GLOBAL LOADING LAW FOR SELECTIVE EPITAXY: COMMENTS IN THE MARGIN

The line under comment:

G = (k C₀/N) / (1 + f k/h)

G is the growth rate in the windows, k the first-order surface reaction constant, C₀ the precursor concentration at the outer edge of the gas layer, N the atomic density of the solid, f the open fraction of the wafer and h the mass-transfer coefficient. The comments derive the line for silane at low pressure, where the pitch of the pattern is shorter than the mean free path of the molecules.

1. Beside "gas layer": the premises above the wafer

The wafer is the plane z = 0, and z points into the gas. Silane is dilute in a carrier gas at rest, the temperature T is uniform, the state is steady, and silane does not react in the gas. The concentration C₀ at the outer edge is held fixed when f is varied.

A silane molecule of mass m collides with the carrier gas at a frequency ν that does not depend on its speed. After a collision its velocity follows the Maxwell distribution M(v) at temperature T, normalised to 1. These two premises define the gas model.

Two lengths follow from it. The mean thermal speed is v̄ = √(8k_BT/(πm)), and the mean free path is defined as λ = v̄/ν.

A pattern of pitch p lies on the wafer. An auxiliary plane is placed at the height z = ℓ, and the outer edge lies at z = ℓ + L. The four lengths are ordered as

p ≪ ℓ ≪ λ ≪ L.

Each sign has its own task. The first makes the windows finely mixed, the second permits straight flight below the auxiliary plane, and the third turns the kinetic result into the loading law. Below z = ℓ the model has no collisions.

2. Beside "inert mask" and "first-order": the premises on the wafer

A molecule that hits the mask returns to the gas as silane. A molecule that hits a window reacts with probability s and otherwise returns as silane. The probability s does not depend on the arrival rate, and this is what "first-order" means here. Returning molecules leave with the Maxwell distribution at T, restricted to upward velocities.

No silicon-bearing species migrates from the mask into a window. Mask and window surface lie in one plane, so no point of the wafer shades another. Nothing etches the film.

Each reacting silane molecule leaves one silicon atom and releases its hydrogen:

SiH₄ → Si + 2 H₂.

Let Γ be the number of silane molecules that arrive per area and time. A window then gains sΓ atoms per area and time. In a time dt its film thickens by G dt and takes up N G dt atoms per area, hence

N G = s Γ.   (A)

N counts atoms, and the right side has no further factor because one reacting molecule delivers one atom. A precursor that delivered two silicon atoms per reacting molecule would put a factor 2 on the right.

3. Beside "k": which concentration it multiplies

In a uniform gas of concentration C without net flow, the number of molecules that strike a wall per area and time is the Maxwell average of the speed towards the wall:

Γ = C ∫₀^∞ w √(m/(2πk_BT)) exp(−mw²/(2k_BT)) dw = C √(k_BT/(2πm)) = C v̄/4.

The reaction rate per window area in such a gas is s v̄ C/4. The convention for the reaction constant is therefore

k = s v̄/4.   (B)

This k refers to window area, not to wafer area, and to a gas without net flow. Near a consuming wafer the gas does have a net flow, so the arrival rate is no longer C v̄/4. Comment 6 supplies the difference, and comment 8 shows when it drops out.

4. Beside "finely mixed": why the gas forgets the pattern

The windows return fewer molecules than the mask, so the upward stream starts with the pattern printed on it. The question is how much of the print is left at the height z.

Resolve the returning stream into lateral Fourier components. Take one of wave number q and lay the x axis along its wave vector. A molecule found at the height z with velocity components v_x and v_z > 0 left the wafer at a point displaced by −v_x z/v_z. Its contribution to the component carries the factor exp(−i q z v_x/v_z), and the density at z contains the average of this factor over the velocities.

Let σ = √(k_BT/m), u = v_z/σ and b = qz. The average over the Gaussian variable v_x at fixed u is exp(−b²/(2u²)). The average over u > 0 remains:

I(b) = √(2/π) ∫₀^∞ exp(−u²/2 − b²/(2u²)) du.

Differentiate with respect to b:

dI/db = −√(2/π) ∫₀^∞ (b/u²) exp(−u²/2 − b²/(2u²)) du.

Substitute w = b/u, so that dw = −(b/u²) du. The exponent keeps its form, because u²/2 becomes b²/(2w²) and b²/(2u²) becomes w²/2. The integral turns into I(b) itself, and

dI/db = −I, I(0) = 1, hence I(b) = exp(−qz).

For a square array of pitch p the nonzero wave numbers are (2π/p)√(i² + j²) with integers i and j that are not both zero. The smallest is 2π/p. At the auxiliary plane each component of the density is therefore reduced at least by the factor

exp(−2πℓ/p).   (C)

By Parseval's theorem the root-mean-square variation of the density is reduced at least by the same factor. It tends to zero as p/ℓ → 0.

5. Beside "the windows see the same gas": the uniform arrival rate

A molecule that comes down through the auxiliary plane started either at the outer edge or at its last collision. The outer edge is uniform by premise. Collisions at a point release molecules at the rate ν n M(v), where n is the local density. The pattern can thus reach the downward stream through n alone, and by (C) it has disappeared from n at and above the plane in the limit p/ℓ → 0. The downward stream at z = ℓ is laterally uniform.

Below the plane the molecules fly straight. Along a straight free path the distribution function keeps its value. Each point of the wafer, in a window or on the mask, therefore receives the same downward distribution and the same arrival rate Γ.

Two consequences follow at once. By (A), windows of different size and shape on the same wafer grow at the same rate. And the pattern can enter G through one number, the fraction of arriving molecules that is consumed. This is the sense in which the loading is global.

6. Beside "h": diffusion down to the auxiliary plane

Above the plane the distribution function F depends on z and v. In the gas model it obeys

v_z ∂F/∂z = −ν (F − C M), C = ∫F d³v.

Try a linear concentration profile C(z) with the constant slope C′, and

F = M [C(z) − (v_z/ν) C′].

The left side is v_z M C′. On the right, F − C M = −(v_z/ν) C′ M, and multiplication by −ν gives v_z M C′ as well. The density of F is C, because M is even in v_z. The trial function solves the equation.

The net downward flux is

J = −∫ v_z F d³v = (C′/ν) ∫ v_z² M d³v = (k_BT/(mν)) C′ = D C′,

with the diffusion coefficient D = k_BT/(mν). From v̄² = 8k_BT/(πm) and λ = v̄/ν it follows that

D = π v̄ λ/8.

The profile runs from C_s at the auxiliary plane to C₀ at the distance L above it, so C′ = (C₀ − C_s)/L and

J = h (C₀ − C_s), h = D/L.   (D)

The arrival rate counts downward velocities alone. The first term of F gives C_s v̄/4, as in comment 3. The second gives (C′/ν) times the integral of v_z² M over half of velocity space, which is k_BT/(2m). Together:

Γ = C_s v̄/4 + J/2.   (E)

The upward stream of the same F is C_s v̄/4 − J/2, and the difference of the two streams is J. The premise at this point is that the linear solution holds down to the auxiliary plane. The upward stream is thus matched to the returning molecules in number and not velocity by velocity.

7. Beside "f": why it multiplies k and not h

Average over one cell of the pattern. The mask covers the fraction 1 − f and returns Γ. The windows cover the fraction f and return (1 − s)Γ. The mean returning stream is

(1 − f) Γ + f (1 − s) Γ = (1 − f s) Γ.

Between wafer and auxiliary plane nothing is created, lost or stored. The net flux through the plane, per wafer area, is what arrives less what returns:

J = f s Γ.   (F)

Diffusion in (D) works across the whole wafer area, because the profile above the plane is laterally uniform. Reaction works on the open part. The fraction f therefore stands with the reaction.

A balance written for a window alone, h(C₀ − C_s) = kC_s, would assign to each window just the column of gas above it. That contradicts comment 5, by which the mask returns its molecules to a gas that all windows share.

8. Beside the line itself: the algebra and the limit

Equations (D), (E) and (F) hold for the three unknowns Γ, J and C_s.

Insert (F) in (E):

Γ (1 − f s/2) = C_s v̄/4.

Insert (F) in (D) and solve for the concentration at the plane:

C_s = C₀ − f s Γ/h.

Eliminate C_s:

Γ [1 − f s/2 + f s v̄/(4h)] = C₀ v̄/4.

Multiply by s and use (B). The last term in the bracket is f k/h, and the right side becomes k C₀:

s Γ = k C₀ / (1 + f k/h − f s/2).

Express the last term through k. From s = 4k/v̄ one has f s/2 = 2 f k/v̄ = (f k/h)(2h/v̄). With h = D/L and D = π v̄ λ/8, the ratio 2h/v̄ equals πλ/(4L). Call it ε. With (A), the growth rate of the kinetic model is

G_kin = (k C₀/N) / [1 + (f k/h)(1 − ε)], ε = πλ/(4L).   (G)

Let λ/L → 0 at fixed k, h and f. Then ε → 0, and

G = (k C₀/N) / (1 + f k/h).   (H)

This is the loading law. Its distance from (G) follows by division. With x = f k/h,

G_kin/G − 1 = x ε / (1 + x − x ε).   (I)

For ε < 1 this is positive. The reason lies in (E): the net flow towards the wafer adds J/2 to the arrival rate, which the law in its short form leaves out.

In the same limit f s/2 = x ε also tends to zero, and the balance reduces to h(C₀ − C_s) = f k C_s. This short balance gives (H) in two lines. The comments above supply its two hidden statements: that one concentration C_s serves all windows, and that k C_s is the reaction rate although the gas has a net flow.

9. Beside "loading": what the law says about f

Total uptake. The silicon taken up per wafer area and time is

f N G = C₀ / (1/h + 1/(f k)).

Transport and reaction act as two resistances in series, and f enters the second. The uptake grows with f and stays below h C₀.

Two limits. For f k/h → 0 the rate tends to k C₀/N, which contains neither f nor h. For f k/h → ∞ the product f G tends to h C₀/N, and the windows divide a fixed supply among themselves.

Sensitivity. The logarithm of (H) gives

d ln G/d ln f = −x/(1 + x), x = f k/h.

A small relative change of the open fraction changes the rate by the opposite sign and by the factor x/(1 + x).

Comparison with a fully open wafer. At equal k, h and C₀ the ratio of the rates is

R = G(f)/G(1) = (1 + k/h) / (1 + f k/h).

With B = k/h its derivative is dR/dB = (1 − f)/(1 + f B)², which is positive for f < 1. R therefore rises from 1 at B = 0 towards 1/f as B → ∞. A small x means that the rate reacts weakly to small changes of f. It does not mean that R is close to 1, because R compares x with k/h, and k/h is larger than x by the factor 1/f.

The comparison with a fully open wafer is plotted as R against k/h, with f held at 1 percent, 10 percent and 50 percent. Each curve rises from near 1 and levels off towards its own limit 1/f. On the curve for 1 percent, R has already reached 1.98 at k/h = 1, where x is only 0.010.

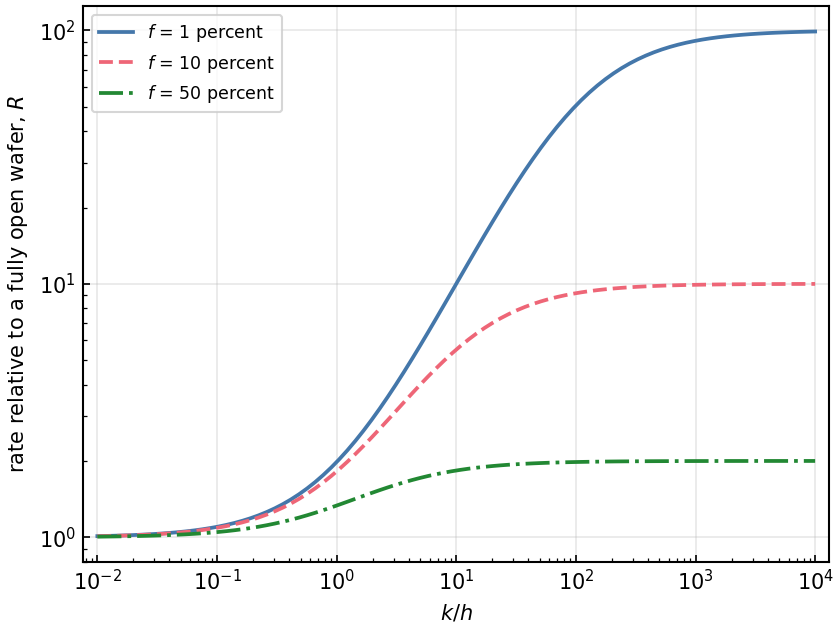

A straight line. The reciprocal of (H) is

1/G = N/(k C₀) + f N/(h C₀).

Plotted against f at fixed C₀, it is a straight line. The intercept contains k and not h, the slope h and not k. The ratio of slope to intercept is k/h, in which N and C₀ cancel. Two wafers with different open fractions therefore determine k/h without knowledge of the concentration.

10. Beside the numbers: silane at low pressure, one open fraction

A model silicon film grows at 973 K with an open fraction of 1 percent. The total pressure is 2000 Pa and the silane partial pressure 1 Pa, so the mole fraction of silane is 5.0 × 10⁻⁴. The windows are squares in a square array of pitch 1000 nm, and their side is p√f = 100 nm.

The assumed parameters are a reaction probability s = 0.0005, a diffusion coefficient D = 200 cm²/s, a layer of L = 2 cm, an auxiliary plane at ℓ = 5000 nm and an atomic density N = 5 × 10²² cm⁻³. The results below are those of this model.

Gas. With the silane mass of 32.1 amu the mean thermal speed is v̄ = 801 m/s. The ideal-gas law gives C₀ = 7.44 × 10¹³ cm⁻³. The mean free path is λ = 8D/(πv̄) = 6.36 × 10⁴ nm.

Order of lengths. The ratios are p/ℓ = 0.20, ℓ/λ = 0.079 and λ/L = 0.0032. The factor (C) for the pattern left in the gas density at the auxiliary plane is 2.3 × 10⁻¹⁴.

Rate constants. Equation (B) gives k = 10.0 cm/s, and (D) gives h = 100 cm/s. Hence k/h = 0.100 and f k/h = 0.00100.

Growth rate. The loading law (H) gives

G = 0.149 nm/s.

By (I) the kinetic result (G) lies above it by the relative amount 2.5 × 10⁻⁶.

Loading. A fully open wafer under the same conditions would grow at 0.136 nm/s. The patterned wafer grows faster by the factor R = 1.099. Its sensitivity d ln G/d ln f is −0.0010: doubling the open fraction from 1 percent multiplies the window rate by 0.99900.